# Choosing a manganese content from a resistivity curve

Suppose manganese dissolved in copper may add no more resistivity than pure copper already has at room temperature. How much can you allow? The figure gives a model answer for 1 at.% of impurities with half-filled d shells, using free-electron copper and mean-field exchange. Above the threshold $I_c$, a magnetic moment forms and splits the d resonance into levels a distance $h$ below and above the Fermi level. The farther away they move, the less they scatter.

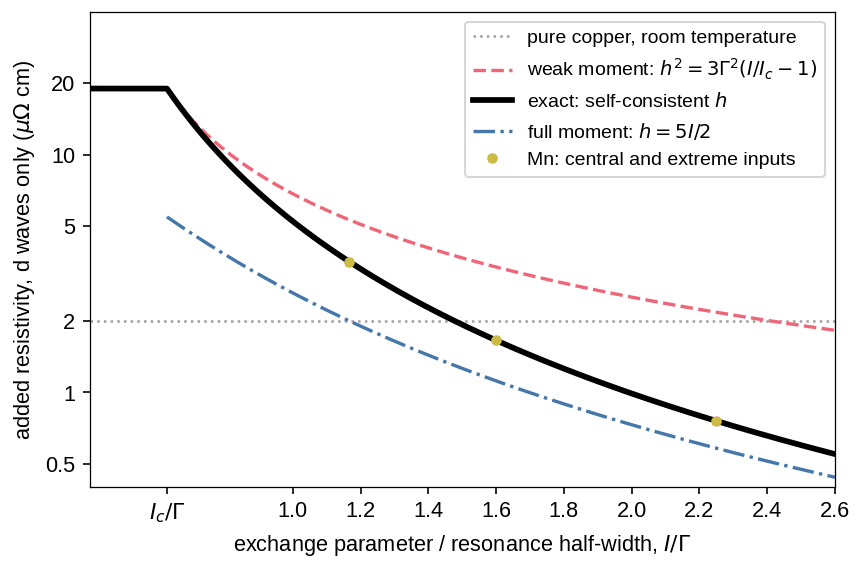

**1. Find the limit.** The dotted line is your budget. Follow the black curve to where it crosses this line, then drop to the horizontal axis. That is the smallest $I/\Gamma$ that meets the budget at 1 at.%.

**2. Know which way the shortcuts err.** The blue curve assumes a full moment, which makes $h$ too large and the resistivity too low. It meets the budget almost directly below the left yellow dot, where the black curve is still well above it. The red curve errs on the cautious side and would reject usable settings.

**3. Read the dots as a range.** They show manganese with central and extreme estimates of $I$ and $\Gamma$. The budget line separates one dot from the other two, so these inputs cannot settle whether 1 at.% is acceptable.

**4. Change what you can control.** For independent impurities, resistivity is proportional to concentration. On this logarithmic axis, dilution slides the black curve and its dots down without changing their shape. The left dot reads about 3.5 µΩ cm, so bringing it to the line requires

$$
c=1\ \text{at.\%}\times\frac{2}{3.5}\approx0.57\ \text{at.\%}.
$$

**5. Check before choosing.** The curve omits s and p waves, which can raise the total, so even the left dot is no upper bound. Measurements give roughly 3 µΩ cm per at.%, which allows about 0.7 at.%. A choice of 0.5 at.% dissolved manganese would then add about 1.5 µΩ cm, leaving a margin.